Grinding cracks under a single grit: depth against penetration

The question is how deep a crack a grit leaves in a GaAs wafer when it has penetrated to a depth d. I model the wafer as a brittle half-space, derive the load and the crack-opening force from the grit's shape, and let the fracture toughness fix the crack depth.

Premises and conventions

1. The wafer is an isotropic, linear elastic half-space outside the contact. The surface is the plane z = 0, with z counted downward. One grit acts alone.

2. The grit is a rigid cone with its axis along z. At penetration d, measured from the original surface, the contact radius is a = t d. The number t is the tangent of the angle between axis and flank. I leave out pile-up, sink-in and the tangential grinding force.

3. The contact is frictionless, and its pressure is uniform and equal to the hardness H. Hardness here means load divided by contact area projected onto the surface.

4. The crack is a half-penny: a semicircle of radius c in a vertical plane through the cone axis, centred on the surface. Its depth is therefore c, also measured from the original surface.

5. The sideways push of the grit opens the crack. I omit any contribution of the vertical load to the opening.

6. The crack has already started. At greatest penetration it is in equilibrium, so the mode-I stress intensity K at its deepest point equals the toughness Kc. It keeps its semicircular shape and does not grow during unloading.

Step 1: the load

A flank element whose projection on the surface is r dr dφ carries the vertical force H r dr dφ. Summing over the contact gives

P = ∫₀^(2π) dφ ∫₀^a H r dr = π a² H.

With a = t d this becomes

P = b H d², b = π t². (1)

The shape factor b is a pure number and does not change with d, because a cone keeps its shape as it sinks in.

Step 2: the opening force

The crack plane cuts the cone into two halves. I need the force F with which one half pushes its side of the wafer away from that plane. Pressure acts along the flank normal, whose horizontal component is 1/t times its vertical component. Let φ be the angle from the direction perpendicular to the crack. Then

F = ∫₋π/₂^(π/2) dφ ∫₀^a (H/t) cos φ r dr = H a²/t = H t d². (2)

The same result follows from projection: half the cone, seen along the push, is a triangle of width 2a and height d, with area a d, and H a d = H t d².

Dividing (2) by (1) gives F/P = 1/(π t). The opening force is a fixed fraction of the load.

Step 3: stress intensity of the half-penny

I start from the known solution for a full penny crack of radius c in an infinite elastic body. Two opposite normal forces Q act on its faces at distance r from the centre. At a point of the front separated from the forces by the angle θ,

K = [Q/(πc)^(3/2)] √(1 − s²)/(1 + s² − 2s cos θ), s = r/c. (3)

To check the prefactor, I spread a uniform pressure p over the whole crack. The integral of 1/(1 + s² − 2s cos θ) over a full turn is 2π/(1 − s²), so

K = [2π p c²/(πc)^(3/2)] ∫₀¹ s ds/√(1 − s²) = 2p √(c/π),

which is the known result for a uniformly pressurised penny crack.

For forces at the centre, s = 0 and (3) reduces to K = Q/(πc)^(3/2).

Now I reflect the half-penny and its opening forces in the plane z = 0. This makes a full penny with Q = 2F. By symmetry the plane z = 0 carries no shear traction, but it does carry normal traction, which a free surface cannot. Cancelling that traction multiplies K at the deepest point by some factor f. If lengths are measured in c and stresses in F/c², the cancelling problem contains no parameter except Poisson's ratio. Hence f does not depend on F or c, and

K = 2f F/(πc)^(3/2). (4)

With F = P/(π t) this takes the form

K = x P/c^(3/2), x = 2f/(π^(5/2) t). (5)

So x is a pure number, fixed by the grit shape and the surface factor.

Using a central force requires the loaded patch to be small compared with c. I return to this condition below.

Step 4: equilibrium and its stability

Setting K = Kc in (5) gives the crack law

x P = Kc c^(3/2). (6)

At fixed load,

dK/dc = −(3/2) x P/c^(5/2) < 0.

A crack slightly longer than the equilibrium length has K < Kc and does not advance. A slightly shorter one has K > Kc and grows until (6) holds. The equilibrium is stable.

Step 5: depth against penetration

Inserting (1) into (6):

c^(3/2) = (x b H/Kc) d².

Both sides are positive, so I can raise them to the power 2/3:

c = (x b H/Kc)^(2/3) d^(4/3). (7)

The units agree: H/Kc has the unit m^(−1/2), its power 2/3 has m^(−1/3), and multiplication by d^(4/3) leaves a length.

For the cone, (1) and (5) give the product x b = 2f t/π^(3/2). A blunter cone, with larger t, therefore gives a deeper crack at the same penetration if f is unchanged. Its opening force is a smaller fraction of the load, but the load itself grows as t².

Step 6: the crossing with c = d

Setting c = d in (7) and dividing by d gives

1 = (x b H/Kc)^(2/3) d^(1/3).

Cubing and solving for d:

d* = [Kc/(x b H)]². (8)

With this length, (7) becomes

c/d = (d/d*)^(1/3). (9)

The law puts the crack front below the grit tip for d > d* and above it for d < d*. The ratio c/d grows as a cube root, so an eightfold rise in penetration doubles it.

What (8) means physically depends on the central-force condition. Projected onto the crack plane, the contact is a triangle reaching a = t d along the surface and d downward. It lies inside the crack front if both lengths are smaller than c. By (9) this requires

d > d* and d > t³ d*. (10)

At d = d* the lower corner of the triangle touches the crack front, so the force can no longer be treated as central. I therefore read d* as the point where the extrapolated law (7) meets the line c = d. It sets the length scale of the law; the derivation does not make it a threshold for cracking. The law itself applies where the patch is small compared with the crack, which by (9) means that d/d* is large compared with both 1 and t³.

Step 7: a test for the size of the patch

For the reflected crack in the infinite body, the central-force approximation can be tested at any chosen d that satisfies (10). Reflection turns the triangle into a rhombus with half-diagonals a and d, loaded by the uniform pressure H. Its area is 2ad, so the total force is 2F, as before. Integrating (3) over the rhombus and dividing by the central-force value gives, at the deepest point,

q = [1/(2ad)] ∫∫ √(1 − s²)/(1 + s² − 2s cos θ) dy dz. (11)

Here y runs along the surface, s is the distance from the centre divided by c, and θ is the angle from the downward direction. The central-force result corresponds to q = 1. The integral (11) does not include the surface correction.

Numerical illustration: a model wafer for GaAs grinding

I assume a hardness H = 7 GPa, a toughness Kc = 0.5 MPa·m^(1/2), a cone with t = 1.5 and a surface factor f = 1. These are assumed model parameters, so the depths below belong to the model and are not measured properties of GaAs. The given greatest penetration is d = 1 µm.

The shape factors follow from (1) and (5):

b = π t² = 7.07
x = 2f/(π^(5/2) t) = 0.0762

The load on the grit is P = b H d² = 49.5 mN.

The crossing length from (8) is d* = 17.6 nm. Condition (10) then asks for d above t³ d* = 59.3 nm, which the chosen penetration satisfies.

The crack depth from (7) is

c = 3.85 µm,

or 3.85 times the penetration. The crack front lies 2.85 µm below the deepest point reached by the grit.

How does the crack depth compare with the penetration as the grit sinks in? The plot shows the law (7) and the line c = d, with H = 7 GPa, Kc = 0.5 MPa·m^(1/2), t = 1.5 and f = 1 held fixed. The two meet at d* = 17.6 nm, where (7) is only an extrapolation, and the crack depth pulls steadily ahead towards the region far to the right of both marks, where the law applies.

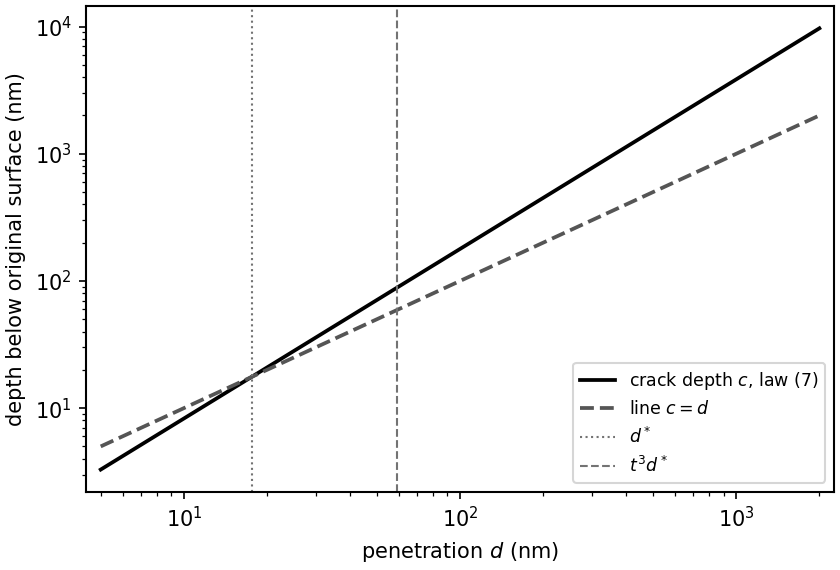

For the patch test, a/c = 0.390 and d/c = 0.260. The integral (11) gives q = 0.992, so at this depth spreading the load changes K of the reflected crack in the infinite body by less than a twentieth of its central-force value.

Halving the penetration to 0.500 µm lowers the crack depth to 1.53 µm. The depth falls by the factor 2^(4/3) = 2.52, while the load falls by a factor of 4. In this model, halving the penetration therefore more than halves the depth of the crack that the grit makes.